# Dislocations in a guided line pattern: from the pair interaction to a low-angle grain boundary

**Premises for all problems.** A film carries a line pattern of period $L_0$. The guiding fixes the mean direction of the lines, taken as $x$, and adds no term to the energy. The pattern is unbounded and uniform through the film thickness $h$. The $n$th line lies on the curve $y-u(x,y)=nL_0$, so $u$ is the displacement along $y$. Write $\mathbf w=\nabla u$. To first order, $w_x$ is the slope of the lines and $w_y$ is the relative change of their period. The model is the harmonic energy for small slopes and strains,

$$F=\frac12\int d^2r\,\left[B_h\,w_y^2+K_h\,(\partial_x w_x)^2\right],\qquad \lambda=\sqrt{\frac{K_h}{B_h}}. \tag{1}$$

The compression modulus $B_h$ (energy per area) and the bending modulus $K_h$ (energy) are positive and already integrated over the thickness, so $\lambda$ is a length. No uniform strain or rotation is imposed from outside.

A dislocation is a point where a line ends. Its Burgers number $b$ is defined by $\oint\mathbf w\cdot d\mathbf l=b$ on a counterclockwise circuit, and $b=\pm L_0$ for one ending line. Fourier transforms follow the convention $g(\mathbf r)=\int \tilde g(\mathbf q)\,e^{i\mathbf q\cdot\mathbf r}\,d^2q/(2\pi)^2$.

## Problem 1. Energy of a set of dislocations

Dislocations $b_j$ are held at positions $\mathbf r_j$. Find the equilibrium field $\tilde{\mathbf w}$ and express $F$ through the density $m(\mathbf r)=\sum_j b_j\,\delta(\mathbf r-\mathbf r_j)$.

**Solution.** By Stokes' theorem the circuit condition becomes

$$\partial_x w_y-\partial_y w_x=m. \tag{2}$$

A variation that leaves the dislocations in place has the form $\delta\mathbf w=\nabla\delta u$, with $\delta u$ single valued and vanishing far away. Integration by parts gives

$$\delta F=\int d^2r\,\left[-B_h\,\partial_y w_y+K_h\,\partial_x^3 w_x\right]\delta u .$$

Equilibrium therefore requires

$$\partial_y w_y=\lambda^2\,\partial_x^3 w_x. \tag{3}$$

In Fourier space, (2) and (3) read $iq_x\tilde w_y-iq_y\tilde w_x=\tilde m$ and $q_y\tilde w_y+\lambda^2q_x^3\tilde w_x=0$. Their solution is

$$\tilde w_x=\frac{iq_y\,\tilde m}{q_y^2+\lambda^2q_x^4},\qquad \tilde w_y=\frac{-i\lambda^2q_x^3\,\tilde m}{q_y^2+\lambda^2q_x^4}. \tag{4}$$

Insert (4) into (1) with Parseval's theorem. The numerator is $B_h\lambda^4q_x^6+K_hq_x^2q_y^2=K_hq_x^2\,(q_y^2+\lambda^2q_x^4)$, which cancels one power of the denominator:

$$F=\frac12\int\frac{d^2q}{(2\pi)^2}\,\frac{K_h\,q_x^2}{q_y^2+\lambda^2q_x^4}\,|\tilde m(\mathbf q)|^2. \tag{5}$$

## Problem 2. The field of one dislocation

Find $w_x$ and $w_y$ for a dislocation $b$ at the origin, and confirm the circuit condition.

**Solution.** Here $\tilde m=b$. For $\kappa>0$, closing the contour around the pole at $q_y=i\kappa$ when $y>0$, or at $q_y=-i\kappa$ when $y<0$, gives

$$\int\frac{dq_y}{2\pi}\,\frac{e^{iq_yy}}{q_y^2+\kappa^2}=\frac{e^{-\kappa|y|}}{2\kappa}. \tag{6}$$

We need $\kappa=\lambda q_x^2$. The remaining integral over $q_x$ is Gaussian and defines the function

$$G(x,y)=\int\frac{dq_x}{2\pi}\,e^{iq_xx-\lambda q_x^2|y|}=\frac{1}{\sqrt{4\pi\lambda|y|}}\exp\left(-\frac{x^2}{4\lambda|y|}\right). \tag{7}$$

At each $y\neq0$, $G$ is a Gaussian in $x$ with unit area and variance $2\lambda|y|$. It tends to $\delta(x)$ as $y\to0$.

The factor $iq_y$ in $\tilde w_x$ differentiates (6) with respect to $y$ and turns it into $-\tfrac12\operatorname{sgn}(y)\,e^{-\kappa|y|}$. In $\tilde w_y$, the factor $-i\lambda^2q_x^3/(2\kappa)$ equals $-\tfrac12\lambda\,iq_x$, which is a derivative with respect to $x$. Hence

$$w_x=-\frac b2\operatorname{sgn}(y)\,G,\qquad w_y=-\frac{b\lambda}{2}\,\partial_xG=\frac{b\,x}{4|y|}\,G. \tag{8}$$

Take a rectangle around the origin and move its vertical sides to $x=\pm\infty$, where the field vanishes. The lower side, run toward positive $x$, contributes $b/2$. The upper side, run backward, contributes another $b/2$. The sum is $b$, as required.

The distortion is concentrated in the two parabolic regions $x^2\lesssim4\lambda|y|$ above and below the core. Outside them it falls off as a Gaussian in $x$.

## Problem 3. Pair interaction and self-energy

(a) Find the interaction energy $U$ of dislocations $b_1$ and $b_2$ separated by $(x,y)$.

(b) Find the self-energy of a dislocation whose core is spread along $x$ as a Gaussian of standard deviation $a$.

**Solution.** (a) With $\mathbf r=(x,y)$,

$$|\tilde m|^2=b_1^2+b_2^2+2b_1b_2\cos(\mathbf q\cdot\mathbf r).$$

The first two terms do not depend on $\mathbf r$ and give the self-energies. In the cross term the factor 2 cancels the $\tfrac12$ of (5). The kernel is even in $\mathbf q$, so the cosine may be replaced by $e^{i\mathbf q\cdot\mathbf r}$. Equation (6) then gives

$$U=b_1b_2\int\frac{dq_x}{2\pi}\,e^{iq_xx}\,K_hq_x^2\,\frac{e^{-\lambda q_x^2|y|}}{2\lambda q_x^2}=\frac{b_1b_2K_h}{2\lambda}\,G(x,y).$$

Since $K_h/\lambda=\sqrt{B_hK_h}$,

$$\boxed{U(x,y)=\frac{b_1b_2\sqrt{B_hK_h}}{4\sqrt{\pi\lambda|y|}}\,\exp\left(-\frac{x^2}{4\lambda|y|}\right)} \tag{9}$$

For $y\ne0$ the energy is positive for like signs and negative for opposite signs. Across the lines, at $x=0$, it decays as $|y|^{-1/2}$. Along the lines it vanishes: $U\to0$ as $y\to0$ at any fixed $x\neq0$. The anisotropy is expressed by the scaling law $U(\mu x,\mu^2y)=U(x,y)/\mu$ for $\mu>0$.

(b) The spread core has $\tilde m=b\,e^{-a^2q_x^2/2}$. Equation (6) at $y=0$ reduces (5) to

$$E_c=\frac{b^2\sqrt{B_hK_h}}{4}\int\frac{dq_x}{2\pi}\,e^{-a^2q_x^2}=\frac{b^2\sqrt{B_hK_h}}{8\sqrt\pi\,a}. \tag{10}$$

The integral converges at small $q_x$, so the self-energy is finite in an unbounded pattern. From here on, each dislocation is assigned the constant energy $E_c$, and pair terms are taken from the point-core result (9). Because (5) is quadratic in $m$, the energy of many dislocations is the sum of their self-energies and pair terms.

## Problem 4. Forces in a like-signed pair

Find the force on dislocation 2 for $b_1=b_2=b$. At fixed $x\neq0$, find the largest energy met as $|y|$ grows from zero.

**Solution.** Differentiating (9) for $y\neq0$ gives

$$f_x=-\partial_xU=\frac{x}{2\lambda|y|}\,U,\qquad f_y=-\partial_yU=\frac{U}{2y}\left(1-\frac{x^2}{2\lambda|y|}\right). \tag{11}$$

Comparison with (8) shows that $f_x=b_2B_hw_y$, where $w_y$ is the strain produced by dislocation 1. This component has the sign of $x$, so it drives the pair apart along the lines.

The component $f_y$ changes sign on the parabolas $x^2=2\lambda|y|$. For $x^2<2\lambda|y|$ it increases $|y|$. For $x^2>2\lambda|y|$ it decreases $|y|$ and pushes the two dislocations toward a common line $y=0$.

At fixed $x$, the energy thus rises from zero to a maximum at $|y|=x^2/(2\lambda)$ and then decays. The exponent in (9) is $-\tfrac12$ at the maximum, so

$$U_{\max}=\frac{b^2\sqrt{B_hK_h}}{2\sqrt{2\pi e}\;|x|}. \tag{12}$$

## Problem 5. A row of like-signed dislocations

Identical dislocations $b=L_0$ sit at $(nD,0)$ for all integers $n$, with $D\gg b$.

(a) Show that the row is a low-angle tilt boundary and find its angle.

(b) Find its energy per length.

(c) Find the energy cost per dislocation of shearing the row to the positions $(nD,n\varepsilon D)$, with $\varepsilon>0$.

(d) Compare with a column of $N$ dislocations at $(0,nD)$.

**Solution.** (a) By (8), the fields of the row follow from the sum $S(x,y)=\sum_nG(x-nD,y)$. It is periodic in $x$, and by (7) its Fourier coefficient at $q_x=2\pi k/D$ is $e^{-\lambda q_x^2|y|}/D$. This is Poisson's summation formula:

$$S=\frac1D\left[1+2\sum_{k=1}^\infty e^{-k^2|y|/\ell}\cos\frac{2\pi kx}{D}\right],\qquad \ell=\frac{D^2}{4\pi^2\lambda}. \tag{13}$$

For $|y|\gg\ell$, $S$ tends to $1/D$. The strain $w_y=-\tfrac12b\lambda\,\partial_xS$ then vanishes, and the slope tends to $w_x=-\operatorname{sgn}(y)\,b/(2D)$. The row therefore separates two unstrained grains whose lines are rotated in opposite senses. Their misorientation, to first order in the slope, is

$$\theta=\frac bD. \tag{14}$$

The periodic part of the distortion decays away from the boundary over the length $\ell$, which grows as $\theta^{-2}$.

(b) Every pair in the row has $y=0$ and $x\neq0$, so every pair term vanishes. The energy per length is

$$\gamma=\frac{E_c}{D}=\frac{E_c}{b}\,\theta. \tag{15}$$

It is linear in $\theta$, with no logarithmic factor. Like-signed pair terms cannot be negative, so the straight row is a configuration of lowest energy. Unequal spacings on $y=0$ give zero pair energy too, so (9) does not select equal spacing; that is a premise of the problem.

(c) Counting each pair once, the cost per dislocation is $\Delta E=\sum_{n\ge1}U(nD,n\varepsilon D)$. Define

$$W_\infty=\frac{b^2\sqrt{B_hK_h}}{2D}=\frac12\,b\,\theta\sqrt{B_hK_h},\qquad s=\frac{D}{4\lambda\varepsilon}. \tag{16}$$

The exponent of the $n$th term is $-ns$, and its prefactor is $W_\infty\sqrt{s/(\pi n)}$. With the polylogarithm $\operatorname{Li}_{1/2}(z)=\sum_{n\ge1}z^n/\sqrt n$,

$$\Delta E=W_\infty\sqrt{\frac s\pi}\;\operatorname{Li}_{1/2}\!\left(e^{-s}\right). \tag{17}$$

The terms decrease with $n$, so their sum is less than $\int_0^\infty e^{-ns}n^{-1/2}\,dn=\sqrt{\pi/s}$. Hence $0<\Delta E<W_\infty$. As $\varepsilon\to0$, the factor $e^{-s}$ makes $\Delta E$ vanish faster than any power of $\varepsilon$. The straight row is a minimum, but it has no restoring term quadratic in the shear.

(d) The column contains $N-j$ pairs at separation $jD$. For large $N$ the sum approaches an integral over $t=j/N$:

$$U(0,D)\sum_{j=1}^{N-1}\frac{N-j}{\sqrt j}\simeq U(0,D)\,N^{3/2}\int_0^1\frac{1-t}{\sqrt t}\,dt=\frac43\,N^{3/2}\,U(0,D).$$

The energy per dislocation grows as $\sqrt N$. An infinite column across the lines therefore has no finite energy per length, whereas the row along the lines has the finite value (15).

## Problem 6. Capture and removal of a dislocation

Hold the infinite straight row of Problem 5 fixed.

(a) Find the energy of an additional dislocation of the same sign at $(x,y)$. Is it repelled by the boundary?

(b) Find the energy needed to move one member of the row from $(0,0)$ to $(0,y)$.

**Solution.** (a) Summing (9) over the row gives $W=\tfrac12b^2\sqrt{B_hK_h}\,S$. With $\rho=e^{-|y|/\ell}$, equation (13) yields

$$W(x,y)=W_\infty\left[1+2\sum_{k=1}^\infty\rho^{k^2}\cos\frac{2\pi kx}{D}\right]. \tag{18}$$

Far from the boundary the energy levels off at $W_\infty$, and the force vanishes.

Directly above a member of the row, at $x=0$, every term of the series is positive and grows as $|y|$ decreases. The additional dislocation is repelled along this path.

For other paths use Jacobi's triple product, valid for $0\le\rho<1$:

$$\frac{W}{W_\infty}=\prod_{k=1}^\infty\left(1-\rho^{2k}\right)\left(1+2\rho^{2k-1}\cos\frac{2\pi x}{D}+\rho^{4k-2}\right).$$

All factors are positive, and those that depend on $x$ are smallest at $x=D/2$. The path midway between two members is thus the floor of an energy valley. On it,

$$W(D/2,y)=W_\infty\prod_{k=1}^\infty\left(1-\rho^{2k}\right)\left(1-\rho^{2k-1}\right)^2.$$

Each factor decreases as $\rho$ increases. The energy falls monotonically from $W_\infty$ far away to zero at $y=0$. Along the valley, a like-signed dislocation is drawn into the boundary without a barrier and releases the energy $W_\infty$, although none of its pair energies is negative.

(b) The displaced member interacts with all sites except $n=0$. With $\tau=|y|/\ell$, the exponent in (9) is $-\pi^2n^2/\tau$, and $U(0,y)=W_\infty\sqrt{\pi/\tau}$. Therefore

$$W_{\rm rem}(y)=W(0,y)-U(0,y)=2W_\infty\sqrt{\frac\pi\tau}\,\sum_{n=1}^\infty e^{-\pi^2n^2/\tau}. \tag{19}$$

The last sum is less than $\int_0^\infty e^{-\pi^2n^2/\tau}\,dn=\tfrac12\sqrt{\tau/\pi}$, so $W_{\rm rem}<W_\infty$ at every distance. For $\tau\gg1$, the first form together with (18) gives

$$W_{\rm rem}\simeq W_\infty\left(1-\sqrt{\frac{\pi}{\tau}}\right).$$

Complete removal from the infinite row costs $W_\infty$, which is proportional to the boundary angle. A finite row contributes a finite number of the same positive terms, each of which tends to zero as $|y|\to\infty$. As one of its members is moved across the lines at fixed $x$, the energy therefore passes through a maximum lower than $W_\infty$ and returns to zero.

## Problem 7. A low-angle grain boundary in a model film

A pattern of period $L_0=$ 25 nm at $T=$ 500 K contains a tilt boundary of angle $\theta=$ 0.1 rad, made of dislocations with $b=L_0$. Take as assumed parameters of a model film $B_h=$ 0.01 J/m², $K_h=$ 1.0 × 10⁻¹⁸ J and $a=$ 10 nm. All results below are those of this model.

(a) Find the spacing, the decay length and the energy per length of the boundary.

(b) Compare the energies of a pair at distance $D$ in three directions.

(c) Evaluate the energies of capture and removal.

(d) Find the displacement of one member that costs $k_BT$, with the others fixed, and the cost of shearing the row to $\varepsilon=1$.

**Solution.** (a) Equation (1) gives $\lambda=$ 10 nm. From (14) and (13), $D=$ 250 nm and $\ell=$ 158 nm. Equation (10) gives $E_c=$ 2.75 eV, so by (15) the boundary has $\gamma=$ 11.0 meV/nm.

(b) The thermal energy is $k_BT=$ 43.1 meV. Equation (9) gives:

| Direction of the pair | Separation $(x,y)$ | $U/k_BT$ |
|---|---|---|
| across the lines | $(0,D)$ | 25.5 |
| diagonal | $(D/\sqrt2,D/\sqrt2)$ | 0.366 |
| along the lines | $(D,0)$ | 0 |

For two neighbours kept at $x=D$, the maximum (12) is 4.38 $k_BT$ and lies at $|y|=$ 3125 nm.

(c) Equation (16) gives $W_\infty=$ 0.780 eV, or 18.1 $k_BT$. Equations (18) and (19) give the profiles, with energies in units of $k_BT$:

| $\tau$ | Distance from the row (nm) | $W(0,y)$ | $W(D/2,y)$ | $W_{\rm rem}(y)$ |
|---|---|---|---|---|
| 1 | 158 | 32.1 | 5.44 | 0.00332 |
| 2 | 317 | 23.0 | 13.2 | 0.326 |
| 4 | 633 | 18.8 | 17.4 | 2.72 |
| 10 | 1580 | 18.1 | 18.1 | 7.96 |

The two energies of the additional dislocation approach $W_\infty$ exponentially, from above and from below. The removal energy approaches it as a power law and is still below $W_\infty/2$ at $\tau=10$.

The distance from the row, $\tau=|y|/\ell$, runs along a logarithmic axis in the plot of the profiles (18) and (19) for the model film, with $\theta=$ 0.1 rad, $\ell=$ 158 nm and $T=$ 500 K. An additional dislocation feels almost no force until it is within a few $\ell$ of the row, where it is repelled directly above a member and drawn in without a barrier midway between two members. The removal energy stays near zero for $\tau\lesssim2$ and then climbs slowly toward the same level, $W_\infty=$ 18.1 $k_BT$.

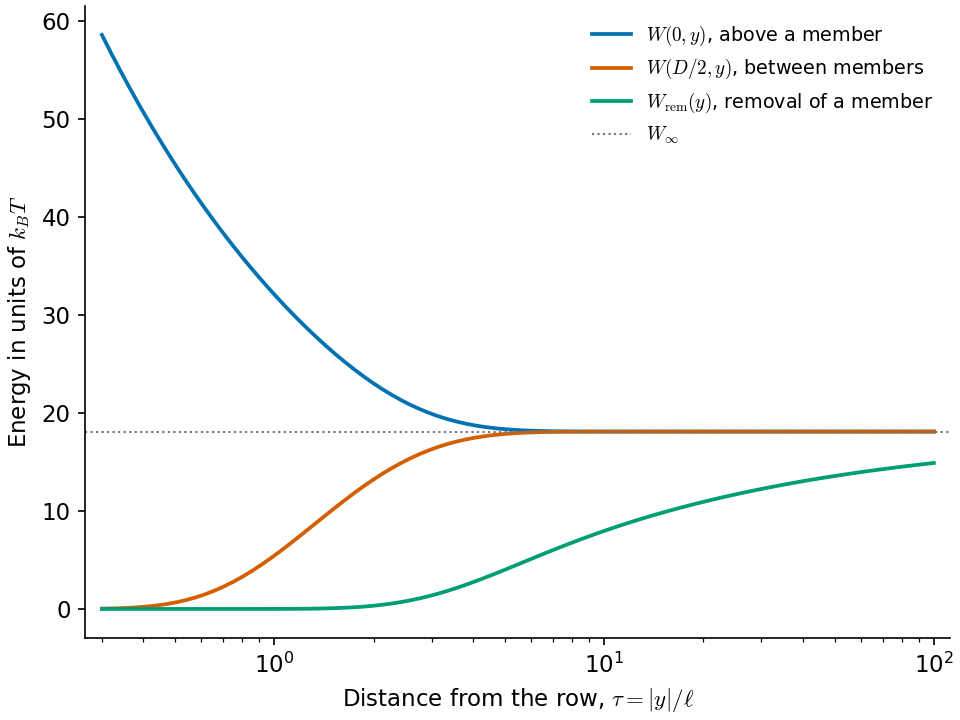

(d) By Problem 4, every term of (19) rises with $|y|$ up to $|y|=D^2/(2\lambda)$, that is, up to $\tau=2\pi^2$. In this range the equation $W_{\rm rem}=k_BT$ has a single root, $\tau=$ 2.69. The displacement is 426 nm, which exceeds the spacing $D$.

For $\varepsilon=1$, equation (16) gives $s=$ 6.25, and (17) gives $\Delta E=$ 0.0494 $k_BT$ per dislocation, less than a tenth of $k_BT$.

With the other members held fixed, moving one member a full spacing off the row costs less than $k_BT$, whereas removing it from the infinite row costs 18.1 $k_BT$. By (16), this removal energy exceeds $k_BT$ for boundary angles above

$$\theta_T=\frac{2k_BT}{b\sqrt{B_hK_h}},$$

which for the model film is 0.00552 rad.